# Why does a narrow channel conduct better when its electrons collide more often?

**Question**

I am trying to understand the Gurzhi effect in a long channel of width $w$. For electrons with momentum relaxation time $\tau_{mr}$ and viscosity $\nu$, I have seen

$$\sigma=\sigma_0\left[1-\frac{2D}{w}\tanh\frac{w}{2D}\right],\qquad D=\sqrt{\nu\tau_{mr}},$$

together with the claim that the resistivity of a narrow channel falls as $1/T^2$ on heating. Where do the viscosity, the factor 12 in the narrow limit and the power of $T$ come from? Which lengths must be small compared with which? I would like to see numbers for a two-dimensional semiconductor channel with a width between 1 and 60 µm.

---

**Answer**

In a narrow channel, current is limited by the diffusion of momentum to the walls. Collisions between electrons conserve total momentum but shorten the path over which it diffuses, so they lower the resistance. The derivation goes from the Boltzmann equation to a flow equation, and from there to the resistivity.

## 1. Premises and conventions

The electron charge is $-e$ with $e>0$, and SI units are used. The channel runs along $x$ and occupies $-w/2<y<w/2$. A uniform, steady field $E$ points along $x$, and nothing depends on $x$.

1. The electrons are degenerate, $k_BT\ll E_F$, with an isotropic parabolic band in two dimensions and spin degeneracy 2. Their density per area is $n$, their mass $m$, and $p_F=mv_F$. Landau interaction parameters are set to zero.
2. All collisions conserve particle number. Momentum relaxes at the rate $1/\tau_{mr}$.
3. Every angular harmonic of order two or higher relaxes at one rate, $1/\tau_{ee}$. Momentum-conserving collisions between electrons set this rate.
4. The strength of these collisions depends on the scattering angles, but not on the energies or on $T$.
5. Outside thin layers at the walls, the drift velocity extrapolates to zero at $y=\pm w/2$ (no slip).

The two path lengths are $l_{ee}=v_F\tau_{ee}$ and $l_{mr}=v_F\tau_{mr}$. The result will need

$$l_{ee}\ll w\ll\sqrt{l_{ee}l_{mr}} .$$

The outer members of this chain also imply $l_{ee}\ll l_{mr}$.

## 2. From the Boltzmann equation to the flow equation

Let $\theta$ be the angle between the velocity and the $x$ axis. To first order in $E$, write

$$f=f_0-\frac{\partial f_0}{\partial\varepsilon}\,h(y,\theta).$$

The force is $-eE$ along $x$, so the field term of the Boltzmann equation is $-eEv_F\cos\theta\,\partial f_0/\partial\varepsilon$. Dividing the equation by $-\partial f_0/\partial\varepsilon$ gives

$$v_F\sin\theta\,\frac{\partial h}{\partial y}+eEv_F\cos\theta=C[h],$$

where $C$ is the collision term.

Under $\theta\to\pi-\theta$, the factor $\sin\theta$ is unchanged and the driving term changes sign. The response therefore lies in the sector that is odd under this reflection:

$$h=a_1\cos\theta+b_2\sin2\theta+a_3\cos3\theta+\dots$$

The density harmonic and $\sin\theta$ are even and stay zero. There is then no charge accumulation and no flow across the channel.

A drift velocity $u$ along $x$ shifts the distribution to $f_0(\varepsilon-p_xu)$ at first order. Comparison with the definition of $h$ gives $a_1=mv_Fu$.

Now project the equation on the first two harmonics, using

$$\sin\theta\cos\theta=\tfrac12\sin2\theta,$$

$$\sin\theta\sin2\theta=\tfrac12(\cos\theta-\cos3\theta),$$

$$\sin\theta\cos3\theta=\tfrac12(\sin4\theta-\sin2\theta).$$

With a prime for $d/dy$, the coefficients of $\cos\theta$ and $\sin2\theta$ give

$$\frac{v_F}{2}b_2'+eEv_F=-\frac{a_1}{\tau_{mr}},$$

$$\frac{v_F}{2}(a_1'-a_3')=-\frac{b_2}{\tau_{ee}} .$$

Dropping $a_3'$, a step justified in section 3, leaves $b_2=-\tfrac12l_{ee}a_1'$. Insert this in the first equation, substitute $a_1=mv_Fu$, and divide by $-mv_F$:

$$\boxed{\;\nu u''-\frac{u}{\tau_{mr}}=\frac{eE}{m},\qquad \nu=\frac{v_Fl_{ee}}{4}\;}$$

This is the Stokes–Ohm equation. One factor $\tfrac12$ in $\nu$ comes from each of the two projections.

## 3. Why the third harmonic may be dropped

Premises 2 and 3 also allow the collision term to be kept whole:

$$C[h]=-\frac{h-a_1\cos\theta}{\tau_{ee}}-\frac{a_1\cos\theta}{\tau_{mr}} .$$

Put $r=l_{ee}/l_{mr}$. Without the field, seek a solution $h=H(\theta)e^{ky/l_{ee}}$ whose first harmonic has amplitude $A$. The Boltzmann equation becomes

$$(1+k\sin\theta)H=(1-r)A\cos\theta .$$

If $k$ is not a real number with $|k|\ge1$, the bracket has no zero and may be divided out. Consistency requires $A=\frac1\pi\int_0^{2\pi}H\cos\theta\,d\theta$, hence

$$1=\frac{1-r}{\pi}\int_0^{2\pi}\frac{\cos^2\theta}{1+k\sin\theta}\,d\theta .$$

With $s=\sqrt{1-k^2}$ and $\operatorname{Re}s>0$, polynomial division in $\sin\theta$ and the integral $\int_0^{2\pi}d\theta/(1+k\sin\theta)=2\pi/s$ give

$$1=(1-r)\,\frac{2(1-s)}{k^2}=\frac{2(1-r)}{1+s} .$$

For $r<1/2$ the solution is $s=1-2r$, so $k^2=4r(1-r)$. The corresponding decay length $L=l_{ee}/|k|$ obeys

$$L^2=\frac{l_{ee}l_{mr}}{4(1-r)} .$$

The flow equation of section 2 has the decay length $D$ with

$$D^2=\nu\tau_{mr}=\frac{l_{ee}l_{mr}}{4} .$$

The two agree as $r\to0$. Every other mode has real $|k|\ge1$ and varies by a factor $e$ over a distance of at most $l_{ee}$. Such modes form the wall layers named in premise 5. The condition $l_{ee}\ll l_{mr}$ thus justifies the viscosity, and $l_{ee}\ll w$ makes the layers thin compared with the channel.

## 4. Flow profile and conductivity

Multiply the flow equation by $\tau_{mr}$:

$$D^2u''-u=\frac{eE\tau_{mr}}{m} .$$

A particular solution is $u=-eE\tau_{mr}/m$. The homogeneous solution that is even in $y$ is $\cosh(y/D)$. Fixing its coefficient by $u(\pm w/2)=0$ gives

$$u(y)=-\frac{eE\tau_{mr}}{m}\left[1-\frac{\cosh(y/D)}{\cosh(w/2D)}\right].$$

The current density is $j=-neu$. Its average over the width needs

$$\frac1w\int_{-w/2}^{w/2}\cosh\frac yD\,dy=\frac{2D}{w}\sinh\frac{w}{2D} .$$

Therefore, with $\sigma_0=ne^2\tau_{mr}/m$,

$$\boxed{\;\sigma=\frac{\langle j\rangle}{E}=\sigma_0\left[1-\frac{2D}{w}\tanh\frac{w}{2D}\right]\;}$$

Since $2D=\sqrt{l_{ee}l_{mr}}$, the result depends on the single ratio

$$X=\frac{w}{2D}=\frac{w}{\sqrt{l_{ee}l_{mr}}},\qquad \frac{\rho}{\rho_0}=\frac{1}{1-\tanh X/X},$$

where $\rho=1/\sigma$ and $\rho_0=1/\sigma_0$.

## 5. The narrow channel and the factor 12

For small $X$, $\tanh X=X-X^3/3+2X^5/15-\dots$, so

$$1-\frac{\tanh X}{X}=\frac{X^2}{3}-\frac{2X^4}{15}+\dots$$

Taking the reciprocal,

$$\frac{\rho}{\rho_0}=\frac{3}{X^2}+\frac65+O(X^2).$$

With $X^2=w^2/(4\nu\tau_{mr})$ and $\rho_0=m/(ne^2\tau_{mr})$, this becomes

$$\rho=\frac{m}{ne^2}\left[\frac{12\nu}{w^2}+\frac{6}{5\tau_{mr}}+\dots\right].$$

The first term dominates when $X\ll1$, which is the right-hand inequality of the window:

$$\boxed{\;\rho\simeq\frac{12m\nu}{ne^2w^2}=\frac{3mv_Fl_{ee}}{ne^2w^2}\;}$$

The momentum relaxation time has cancelled. In its place stands $12\nu/w^2$, the rate at which viscosity carries momentum to the walls. This rate is proportional to $l_{ee}$, which is why more frequent collisions between electrons reduce the resistivity.

The same limit shows what the no-slip premise does. Suppose instead that $u=\mp b\,u'$ at $y=\pm w/2$, with a slip length $b$. For $\nu u''=eE/m$ the profile is then

$$u=-\frac{eE}{2m\nu}\left(\frac{w^2}{4}-y^2+bw\right),$$

and its average exceeds the no-slip average by the factor $1+6b/w$. If $b$ is a fixed multiple of $l_{ee}$, this factor tends to 1 as $l_{ee}/w\to0$.

## 6. The power of the temperature

Consider a collision that takes electrons from states 1 and 2 to states 3 and 4. Project the linearised collision term on the second harmonic and integrate over energy. By premise 4 the angular part is a constant $K$, so

$$\frac1{\tau_{ee}}=K\,\frac{\int d\varepsilon_1d\varepsilon_2d\varepsilon_3d\varepsilon_4\;\delta(\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4)\,f_1f_2(1-f_3)(1-f_4)}{\int d\varepsilon\,f(1-f)} ,$$

with $f_i=f_0(\varepsilon_i)$.

Measure energies from the chemical potential in units of $k_BT$. Degeneracy lets the lower limits go to $-\infty$. The denominator is $k_BT$. The numerator has four differentials and one delta function, so it is $(k_BT)^3$ times a number $J$.

To find $J$, let $\omega$ be the energy transferred from one electron to the other, in units of $k_BT$. The electron that gains it contributes

$$\int_{-\infty}^{\infty}\frac{1}{e^z+1}\left(1-\frac{1}{e^{z+\omega}+1}\right)dz=\frac{\omega}{1-e^{-\omega}} ,$$

and the one that loses it contributes the same expression with $\omega\to-\omega$, which is $\omega/(e^\omega-1)$. Hence

$$J=\int_{-\infty}^{\infty}\frac{\omega^2}{4\sinh^2(\omega/2)}\,d\omega=\frac{2\pi^2}{3},$$

$$\frac{1}{\tau_{ee}}=\frac{2\pi^2}{3}K(k_BT)^2 .$$

It follows that $l_{ee}\propto T^{-2}$ and, inside the window, $\rho\propto T^{-2}$.

Outside the narrow limit, $\rho$ still falls with $T$ at constant $l_{mr}$. There $X\propto T$, and

$$\frac{d}{dX}\left(1-\frac{\tanh X}{X}\right)=\frac{\tfrac12\sinh2X-X}{X^2\cosh^2X}>0,$$

because $\sinh2X>2X$ for $X>0$. The conductivity rises towards $\sigma_0$, and the resistivity falls towards $\rho_0$.

The resistivity ratio $\rho/\rho_0$ is plotted against $X$ on logarithmic axes, together with its narrow-channel and wide-channel limits. At fixed $w$ and $l_{mr}$, heating moves the channel to the right in proportion to $T$, so the straight line $3/X^2$ is the $T^{-2}$ law. The full formula follows this line at small $X$ and bends away from it towards $\rho_0$ around the crossing of the two limits at $X=\sqrt3$.

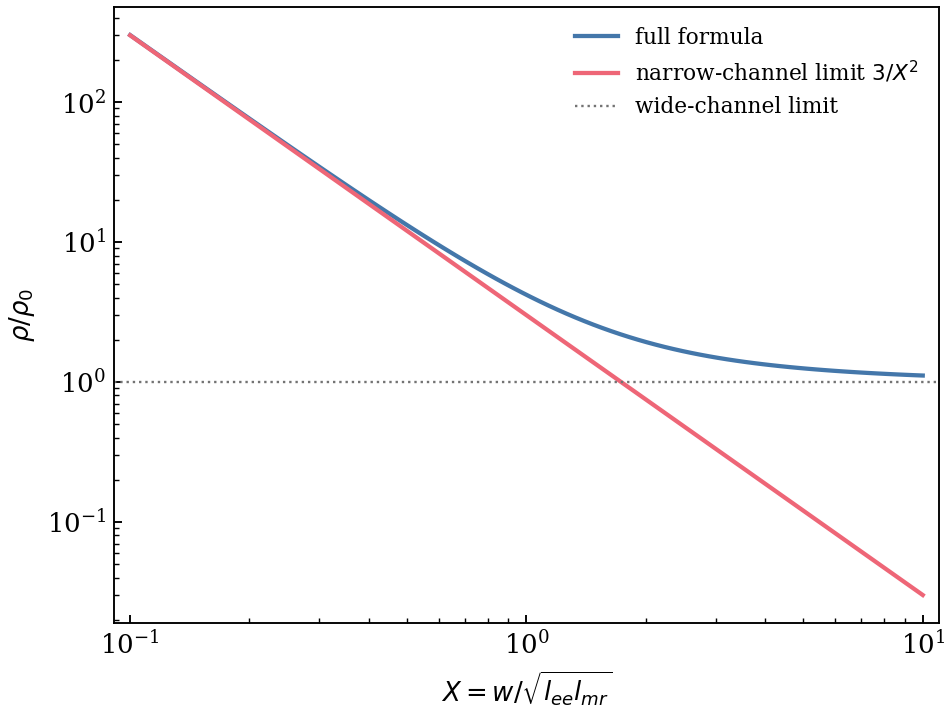

If $\tau_{mr}$ also depends on $T$, the two-term formula of section 5 gives a falling resistivity as long as

$$\frac65\,\frac{d}{dT}\frac1{\tau_{mr}}<\frac{24\nu}{w^2T} .$$

## 7. A numerical illustration

Take a model two-dimensional electron channel in a doped semiconductor. The assumed parameters are

- a mass of 0.07 free-electron masses,
- a density of 5 × 10¹¹ cm⁻²,
- $l_{mr}=$ 100 µm, independent of temperature,
- $l_{ee}=$ 1 µm at 20 K.

No slip is imposed. The results belong to this model.

From $k_F=\sqrt{2\pi n}$ and $v_F=\hbar k_F/m$, the Fermi velocity is 2.93 × 10⁵ m/s and the Fermi energy is 17.1 meV. At 30 K, $k_BT/E_F$ is 0.15. The viscosity at 20 K is 0.0733 m²/s, and $D$ is 5 µm. The wide-channel sheet resistivity $\rho_0$ is 1.46 Ω.

Heating from 20 to 30 K shortens $l_{ee}$ to 0.444 µm by the $T^{-2}$ law. The full formula then gives:

| Width (µm) | $X$ at 20 K | $\rho$ at 20 K (Ω) | $\rho$ at 30 K (Ω) |
|---|---|---|---|
| 5 | 0.500 | 19.2 | 9.51 |
| 20 | 2 | 2.81 | 2.18 |
| 60 | 6 | 1.75 | 1.64 |

The width of 1 µm is missing because it equals $l_{ee}$ at 20 K, which violates $l_{ee}\ll w$.

For the channel of 5 µm at 20 K, the two ratios that define the window are $l_{ee}/w=$ 0.200 and $w/\sqrt{l_{ee}l_{mr}}=$ 0.500. The narrow-channel formula gives 17.5 Ω, against 19.2 Ω from the full formula. On heating to 30 K, the narrow-channel formula multiplies the resistivity by 0.444, and the full formula multiplies it by 0.495. The full formula gives the weaker fall because it retains the contribution of $\tau_{mr}$, which does not change on heating in this model.